# Image harmonic loss under a finite laser spectrum

A projection lens whose focal plane moves with wavelength prints every line of the laser spectrum at its own focus. For three-beam imaging, the resulting loss in the first image harmonic has a closed form. Two routes lead to it. Cover the text below each **Predict** prompt until you have an answer.

## Setting and claim

A grating of pitch $p$ is lit on axis by a plane wave. The lens passes the orders $0$ and $\pm1$ into a medium of index $n$. The electric field is parallel to the lines, so the order fields add as scalars. With $\lambda$ the central vacuum wavelength, define

$$k=\frac{2\pi n}{\lambda},\qquad q=\frac{2\pi}{p},\qquad \sin\theta=\frac{q}{k}=\frac{\lambda}{np},\qquad \kappa=k(1-\cos\theta).$$

Time dependence is $e^{-i\omega t}$, and light travels towards $+z$. The plane $z=0$ is best focus at the central wavelength: there the three orders are in phase at $x=0$, the centre of a bright line.

A spectral component offset by $\delta$ from the central wavelength has its focus at $z=C\delta$. Its image is the central image shifted along $z$ by that amount. The normalised spectrum $S(\delta)$ gives the share of the dose at each offset, and the intensities of different components add.

**Claim.** At $z=0$ the spectrum multiplies the first image harmonic by

$$M_{\rm Gauss}=e^{-(\kappa Cs)^2/2},\qquad M_{\rm Lorentz}=e^{-\kappa|C|G/2},$$

where $s$ is the standard deviation of the Gaussian and $G$ is the full width at half maximum (FWHM) of the Lorentzian.

## Route 1: add the waves, then integrate in the complex plane

**Predict:** which parts of the three-beam intensity depend on $z$?

With real, positive order amplitudes $A_0$ and $A_1$, the field at the central wavelength is

$$E=A_0e^{ikz}+2A_1\cos(qx)\,e^{ikz\cos\theta}.$$

Its squared modulus is

$$|E|^2=A_0^2+2A_1^2+4A_0A_1\cos(\kappa z)\cos(qx)+2A_1^2\cos(2qx).$$

The first harmonic alone depends on $z$, through the interference of order $0$ with orders $\pm1$. The mean and the second harmonic are therefore untouched by the spectrum.

For the component at offset $\delta$, replace $z$ by $z-C\delta$. Averaging the first-harmonic coefficient gives

$$H(z)=4A_0A_1\int_{-\infty}^{\infty}S(\delta)\cos\big(\kappa z-\kappa C\delta\big)\,d\delta .$$

**Predict:** what happens to the sine term when the cosine is expanded and $S$ is even?

It integrates to zero, which leaves

$$H(z)=4A_0A_1\cos(\kappa z)\,M,\qquad M=\int_{-\infty}^{\infty}S(\delta)\,e^{ib\delta}\,d\delta,\qquad b=\kappa|C|.$$

The exponential may replace the cosine because its odd part also integrates to zero.

**Gaussian.** Insert $S=e^{-\delta^2/2s^2}/(s\sqrt{2\pi})$ and complete the square:

$$-\frac{\delta^2}{2s^2}+ib\delta=-\frac{(\delta-ibs^2)^2}{2s^2}-\frac{b^2s^2}{2}.$$

The integrand has no singularity, and it vanishes on the vertical segments at $\mathrm{Re}\,\delta=\pm R$ as $R\to\infty$. The path can thus be moved to $\mathrm{Im}\,\delta=bs^2$, where the remaining normalised Gaussian integrates to 1. Hence $M=e^{-b^2s^2/2}$.

**Lorentzian.** Let $\gamma=G/2$ and

$$S=\frac{\gamma}{\pi}\,\frac{1}{(\delta-i\gamma)(\delta+i\gamma)}.$$

**Predict:** for $b>0$, in which half-plane should the path be closed?

In the upper one, where $|e^{ib\delta}|\le1$. The arc of radius $R$ has length $\pi R$ and its integrand falls as $1/R^2$, so its contribution vanishes. The enclosed pole at $\delta=i\gamma$ gives

$$M=2\pi i\,\frac{\gamma}{\pi}\,\frac{e^{-b\gamma}}{2i\gamma}=e^{-b\gamma}=e^{-\kappa|C|G/2}.$$

For $C=0$, normalisation gives $M=1$, in agreement with both formulas.

## Route 2: let the spectrum grow from zero width

This route evaluates no Fourier integral. It follows the harmonic as the linewidth increases.

Let $a_0(z)$ and $a_1(z)$ be the complex amplitudes of order $0$ and of each first order. They obey

$$a_0'=ik\,a_0,\qquad a_1'=ik\cos\theta\,a_1.$$

The coefficient of $\cos(qx)$ in the intensity is $h=4\,\mathrm{Re}\,P$, with $P=a_1a_0^*$.

**Predict:** what differential equation does $h$ obey?

The product rule gives $P'=-i\kappa P$, and therefore

$$h''=-\kappa^2h .$$

Since $|P|$ is constant, $h$ and $h'$ are bounded. The spectrally averaged harmonic is

$$H(z)=\int_{-\infty}^{\infty}S(\delta)\,h(z-C\delta)\,d\delta .$$

**Gaussian.** Use the variance $v=s^2$ as the growth variable. Direct differentiation of the normalised Gaussian gives

$$\frac{\partial S}{\partial v}=\frac12\frac{\partial^2S}{\partial\delta^2}.$$

Differentiate $H$ with respect to $v$ and integrate by parts twice. The boundary terms vanish because $S$ and $\partial S/\partial\delta$ vanish at infinity. Each derivative moved onto $h(z-C\delta)$ brings a factor $-C$, so

$$\frac{\partial H}{\partial v}=\frac{C^2}{2}\int_{-\infty}^{\infty}S\,h''(z-C\delta)\,d\delta=-\frac{\kappa^2C^2}{2}H .$$

As $v\to0$ the weight concentrates at $\delta=0$ and $H\to h$. The solution is

$$H(z)=h(z)\,e^{-\kappa^2C^2s^2/2}.$$

**Lorentzian.** Use the half-width $\gamma=G/2$. Direct differentiation now gives Laplace's equation,

$$\frac{\partial^2S}{\partial\gamma^2}+\frac{\partial^2S}{\partial\delta^2}=0 .$$

**Predict:** does the sign change turn decay into oscillation or into exponentials?

The same two integrations by parts yield

$$\frac{\partial^2H}{\partial\gamma^2}=-C^2\int_{-\infty}^{\infty}S\,h''(z-C\delta)\,d\delta=+\kappa^2C^2H ,$$

whose solutions for $C\neq0$ are $e^{\pm\kappa|C|\gamma}$. An average cannot exceed the largest value of $|h|$, so the growing solution is absent. The limit $H\to h$ as $\gamma\to0$ fixes the other coefficient:

$$H(z)=h(z)\,e^{-\kappa|C|G/2}.$$

At $z=0$ both results reproduce the claim.

## What each route assumes

**Both routes** assume:

- coherent on-axis illumination, three orders with equal first-order amplitudes, and parallel fields;
- a focus shift linear in $\delta$, with no lateral shift of the image;
- order amplitudes, $\theta$ and $\kappa$ held at their central-wavelength values across the spectrum;
- intensities that add between spectral components, and a line shape extended over the whole $\delta$ axis.

**Route 1** also uses the evenness of $S$ and its continuation to complex $\delta$. Its integral for $M$, before a line shape is inserted, holds for any even normalised spectrum.

**Route 2** also uses a differential equation linking the width of $S$ to its shape, the zero-width limit, and the boundedness of $h$. It needs neither the explicit cosine in $z$ nor a contour.

## Worked case: a KrF exposure model

Take lines of 180 nm half-pitch and $C=$ 0.2 µm/pm. The model has an assumed central wavelength of 248 nm, an assumed image-medium index of 1 and a Gaussian spectrum with assumed $s=$ 0.2 pm.

The pitch is 360 nm and $\sin\theta=$ 0.689. A second order would need a sine of 1.38, which exceeds 1, so it does not propagate in the image medium. The remaining steps are:

| Quantity | Value |
|---|---|
| $\cos\theta$ | 0.725 |
| $\kappa$ | 6.97 µm⁻¹ |
| focus spread $\lvert C\rvert s$ | 40 nm |
| $\kappa\lvert C\rvert s$ | 0.279 |
| $M_{\rm Gauss}$ | 0.962 |
| harmonic loss $1-M_{\rm Gauss}$ | 3.81 % |

**Predict:** by what factor does the logarithmic slope of the image change at the line edge $x=p/4$?

There $\cos(qx)=0$ and $\cos(2qx)=-1$, so the intensity is $A_0^2$ with or without the spectrum. The second harmonic has zero slope at this point, which gives

$$\left.\frac{d\ln I}{dx}\right|_{p/4}=-4q\,\frac{A_1}{A_0}\,M .$$

The edge slope thus falls by the same factor $M$ as the harmonic.

**Predict:** which line shape loses more at equal FWHM in this model?

The Gaussian falls to half its peak at $\delta=s\sqrt{2\ln2}$, so its FWHM is $2s\sqrt{2\ln2}$, here 0.471 pm. A Lorentzian of that FWHM gives $M=$ 0.720, the larger loss. The ratio of the Lorentzian exponent to the Gaussian one is $2\sqrt{2\ln2}/(\kappa|C|s)$, here 8.45.

How does the harmonic factor $M$ fall with the FWHM for each line shape? The plot compares the two at equal FWHM, with $\kappa=$ 6.97 µm⁻¹ and $C=$ 0.2 µm/pm held fixed; the vertical line marks the FWHM of the worked case. The Gaussian curve starts flat, whereas the Lorentzian one drops steeply from zero width and stays lower across the plotted range.

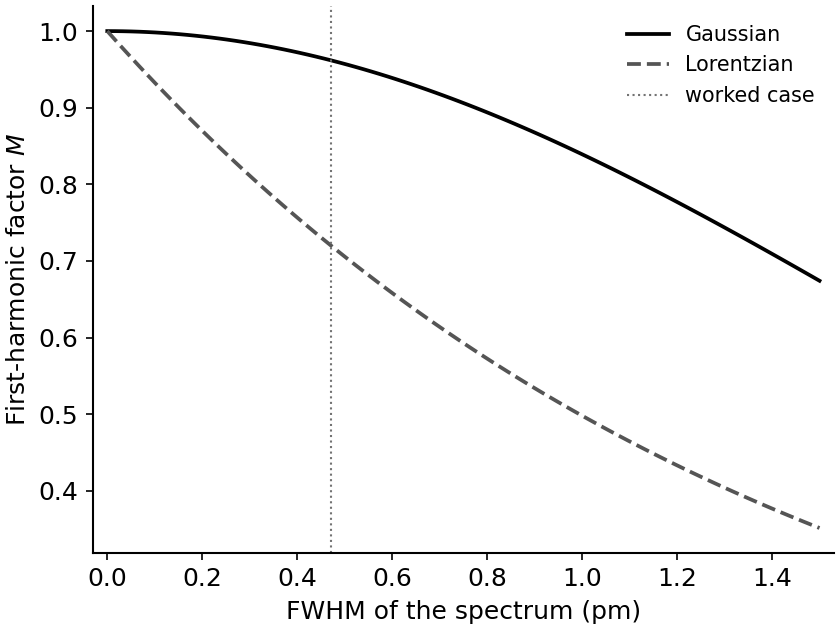

**Try it:** what Gaussian $s$ limits the harmonic loss to 1 %?

Solving $1-M_{\rm Gauss}=L$ for the allowed loss $L$ gives

$$s=\frac{\sqrt{-2\ln(1-L)}}{\kappa|C|},$$

which is 0.102 pm for this model.